MARGIN COMMENTS ON THE ENERGY OF A DISPLACED FERMI SURFACE

[1] Beside "consider a small change of the occupation": the premises

The temperature is zero. The reference state is an isotropic, unpolarised Fermi liquid with two spin labels σ = ±1, Fermi momentum pF, chemical potential μ and quasiparticle velocity vF* > 0 at the Fermi surface. E and N denote energy and particle number per unit volume. For a change δnσ(p) of the occupation, confined to a thin shell around the Fermi surface, Landau's expansion reads

δ(E − μN) = Σσ ∫dτ (ε(p) − μ) δnσ(p) + (1/2) Σσσ′ ∫dτ ∫dτ′ fσσ′(p, p′) δnσ(p) δnσ′(p′),

with dτ = d³p/(2πħ)³. The factor 1/2 is there because the double sum counts each pair twice. The spins stay quantised along one fixed axis, and

fσσ′ = f^s + σσ′ f^a.

With both momenta on the Fermi surface, isotropy makes f^s and f^a functions of the angle θ between them. Both are assumed smooth near the surface.

[2] Beside "let the surface be displaced": the variables

In the direction of the unit vector n, the Fermi momentum of spin σ moves from pF to pF + δpσ(n). Define

uσ = vF* δpσ, u^s = (u₊ + u₋)/2, u^a = (u₊ − u₋)/2.

Thus uσ = u^s + σu^a, and u is an energy. The average over directions is ⟨…⟩ = ∫dΩ/(4π). The density of states for both spins together is

N(0) = pF²/(π²ħ³vF*).

A different definition of u^s, say without the 1/2, would change the prefactor of the final formula.

[3] Beside "the first term is linear in δn": why it is quadratic in the displacement

Write x = p − pF. Near the surface ε − μ = vF* x + b x² + …, where b is the curvature of the dispersion. For one spin and one direction the radial integral is

∫₀^δp (pF + x)² (vF* x + b x² + …) dx = pF² vF* δp²/2 + O(δp³).

An inward displacement obeys the same formula. There δn = −1 between pF + δp and pF, and the minus sign is absorbed by exchanging the limits.

The term is linear in δn, but ε − μ vanishes at the surface. The number of moved particles supplies one factor δp, and their mean distance in energy from μ supplies the other. The curvature b and the variation of the factor p² enter at third order.

Multiplying by 4π/(2πħ)³, averaging over directions and inserting δp = u/vF* gives the kinetic part

K = (N(0)/4) Σσ ⟨uσ²⟩ = (N(0)/2) ⟨(u^s)² + (u^a)²⟩.

The last step uses u₊² + u₋² = 2(u^s)² + 2(u^a)².

[4] Beside "the second term is quadratic in δn": why it has the same order

The radial integral of δnσ is pF² δpσ + O(δp²). To leading order, each integral over dτ therefore becomes an angular average with weight (N(0)/2) uσ. There is one such factor for p and one for p′, so the interaction term is also of second order. Moving f from the shell to the surface changes it at third order. Hence

W = (N(0)²/8) Σσσ′ ⟨⟨fσσ′(θ) uσ(n) uσ′(n′)⟩⟩,

where the double bracket averages over n and n′ independently. Since Σσ uσ = 2u^s and Σσ σuσ = 2u^a, the spin sum yields 4(f^s u^s u^s′ + f^a u^a u^a′), a prime marking the argument n′. With the dimensionless functions F^s = N(0) f^s and F^a = N(0) f^a,

W = (N(0)/2) ⟨⟨F^s(θ) u^s u^s′ + F^a(θ) u^a u^a′⟩⟩.

K and W must therefore be kept together. Terms of third order in δn in Landau's expansion are of third order in δp and drop out.

[5] Beside "it suffices to displace the surface": why a sharp edge is enough

Let the occupation n(p) along one direction take any values between 0 and 1, and fix ν = ∫p² n(p) dp. If f is constant across the thin shell, the interaction depends on n(p) through ν alone. It remains to minimise the kinetic part at given ν.

Let n⁎(p) be the step with the same ν, and let ε⁎ be the energy at its edge. Below the edge, ε − ε⁎ < 0 and n − n⁎ ≤ 0. Above it, ε − ε⁎ > 0 and n − n⁎ ≥ 0. So (ε − ε⁎)(n − n⁎) ≥ 0 everywhere in the shell. Integrating with weight p² removes ε⁎, because ν is equal for both, and leaves

∫p² ε n dp ≥ ∫p² ε n⁎ dp.

A blurred edge thus never lowers the energy below that of the sharp edge with the same ν. Stability against displaced sharp surfaces implies stability against the blurred ones.

[6] Beside "expanding in spherical harmonics": where 2l + 1 comes from

Normalise the harmonics to the angular average: y_lm = √(4π) Y_lm, so that ⟨y*_lm y_l′m′⟩ = δ_ll′ δ_mm′. Expand

u^s(n) = Σ_lm u^s_lm y_lm(n), F^s(θ) = Σ_l F_l^s P_l(cos θ),

and likewise for the label a. Orthonormality gives ⟨(u^s)²⟩ = Σ_lm |u^s_lm|². In this normalisation the addition theorem is

P_l(n·n′) = (1/(2l + 1)) Σ_m y_lm(n) y*_lm(n′).

The double average now factorises. For real u the two factors are complex conjugates of each other, so

⟨⟨P_l(n·n′) u(n) u(n′)⟩⟩ = (1/(2l + 1)) Σ_m |u_lm|².

Adding K and W gives the result:

δ(E − μN) = (N(0)/2) Σ_lm [ (1 + F_l^s/(2l + 1)) |u^s_lm|² + (1 + F_l^a/(2l + 1)) |u^a_lm|² ].

[7] Beside "hence the stability conditions": what is implied

The form is diagonal and N(0) > 0. It is positive for every nonzero displacement if and only if every bracket is positive:

F_l^s > −(2l + 1) and F_l^a > −(2l + 1) for all l.

If one parameter lies below its bound, take a displacement proportional to y_l0 in that channel, with all other coefficients zero. It is real, and it lowers E − μN, so the reference state is unstable. If a parameter equals its bound, the second order vanishes in that channel and higher orders decide. Comment [10] works out such a case.

[8] Beside "in two dimensions the condition is similar": the factor 2

For a circular Fermi line, the density of states for both spins is pF/(πħ²vF*). The steps of [3] and [4] then give the same K and W, with ⟨…⟩ = ∫dφ/(2π). Take the convention

F(θ) = Σ_(l≥0) F_l cos lθ

and the normalised expansion

u(φ) = a₀ + Σ_(l≥1) √2 (a_l cos lφ + b_l sin lφ), ⟨u²⟩ = a₀² + Σ_(l≥1) (a_l² + b_l²).

Using cos l(φ − φ′) = cos lφ cos lφ′ + sin lφ sin lφ′ and ⟨u cos lφ⟩ = a_l/√2, ⟨u sin lφ⟩ = b_l/√2, one finds

⟨⟨cos l(φ − φ′) u u′⟩⟩ = (a_l² + b_l²)/2 for l ≥ 1.

For l = 0 the corresponding average is a₀². The brackets are 1 + F₀ and 1 + F_l/2, so stability requires F₀ > −1 and F_l > −2 for l ≥ 1, in each spin channel. If the series is instead written with 2F_l cos lθ for l ≥ 1, every bound becomes −1.

[9] Beside "for a dilute repulsive gas": the Landau parameters at first order

Take a three-dimensional gas of lithium-6 atoms of mass m in two internal states, which play the part of σ = ±1. The model is the energy to first order in the scattering length a > 0,

E = Σσ ∫dτ (p²/2m) nσ(p) + g n₊n₋, g = 4πħ²a/m,

where nσ = ∫dτ nσ(p). This functional defines the model at every value of kF a, with kF = pF/ħ.

The interaction shifts ε(p) by a constant, so vF* = pF/m and N(0) = m kF/(π²ħ²). The second derivatives of E are f₊₋ = g and f₊₊ = f₋₋ = 0, hence f^s = g/2 and f^a = −g/2. Neither depends on angle. Therefore

F₀^s = 2kF a/π, F₀^a = −2kF a/π, and F_l^s = F_l^a = 0 for l ≥ 1.

The condition F₀^a > −1 reads kF a < π/2. The other conditions hold for every a > 0. The first-order Stoner point kF a = π/2 is thus the Pomeranchuk bound of the channel l = 0, a.

A direct check uses the polarisation ζ = (n₊ − n₋)/n, with n = n₊ + n₋ and EF = ħ²kF²/(2m). To first order nζ = N(0) u^a_00, and N(0) = 3n/(2EF). The general result then becomes (n EF/3)(1 − 2kF a/π) ζ². At fixed n, the functional itself gives

E/(n EF) = (3/10)[(1 + ζ)^(5/3) + (1 − ζ)^(5/3)] + (2kF a/3π)(1 − ζ²),

whose term in ζ² is (1/3)(1 − 2kF a/π) ζ², in agreement.

The change of sign of this ζ² term at kF a = π/2 is illustrated by plotting the full functional at fixed n, measured from its value at ζ = 0, for kF a = 3/2, π/2 and 5/3. Below and at the Stoner point the minimum lies at ζ = 0, with a much flatter bottom at the point itself. Above it, ζ = 0 is a local maximum between two minima of opposite polarisation.

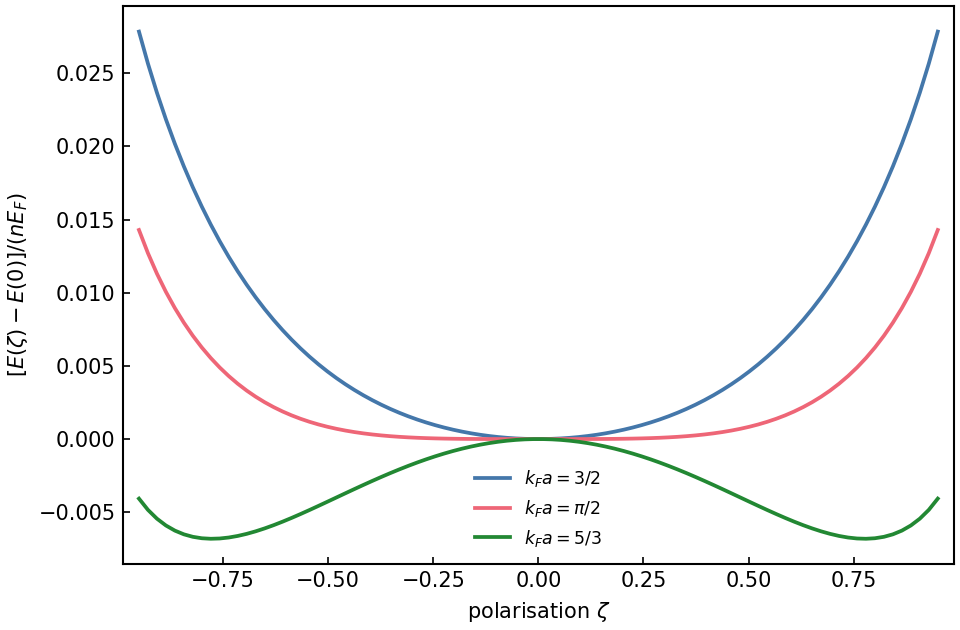

[10] Beside "the gas becomes unstable at the Stoner point": what happens at equality

At kF a = π/2 the coefficient of ζ² is zero, so the fourth order is needed. At fixed μ the density may respond as well. Let it be n(1 + δ), with n, kF and EF kept at their reference values. The energy in units of n EF is then

(3/10)(1 + δ)^(5/3) [(1 + ζ)^(5/3) + (1 − ζ)^(5/3)] + (1/3)(1 + δ)²(1 − ζ²).

Its derivative with respect to δ at δ = ζ = 0 gives μ = 5EF/3. Subtracting μN and expanding, with δ counted as order ζ², leaves

δ(E − μN)/(n EF) = (2/3)δ² − δζ²/9 + ζ⁴/81 = (2/3)(δ − ζ²/12)² + (5/648) ζ⁴.

Both terms are non-negative, and they vanish together at δ = ζ = 0. At the Stoner point itself the unpolarised state of this model is still a local minimum against uniform changes of density and polarisation. For kF a > π/2 the coefficient of ζ² is negative and the state is unstable.

[11] Beside the same line: numbers for the lithium-6 model

Let the total density be n = 10¹² cm⁻³ and the atomic mass m = 6.015 amu. Then kF = (3π²n)^(1/3) = 3.09 µm⁻¹ and EF/kB = 3.86 × 10⁻⁷ K. The Stoner point lies at a = π/(2kF) = 508 nm. There F₀^s = 1 and F₀^a = −1, so the brackets for l = 0 are 2 and 0.

Choose a displacement energy u = 0.1 EF. As a density displacement, u^s_00 = u, it costs per atom

(N(0)/2)(1 + F₀^s) u²/n = kB × 5.79 × 10⁻⁹ K.

As a spin displacement, u^a_00 = u, it costs nothing at second order. It corresponds to ζ = N(0)u/n = 0.150, and with the density relaxed to δ = ζ²/12 the fourth-order cost per atom is

(5/648) ζ⁴ EF = kB × 1.51 × 10⁻¹² K,

less than a thousandth of the cost in the density channel.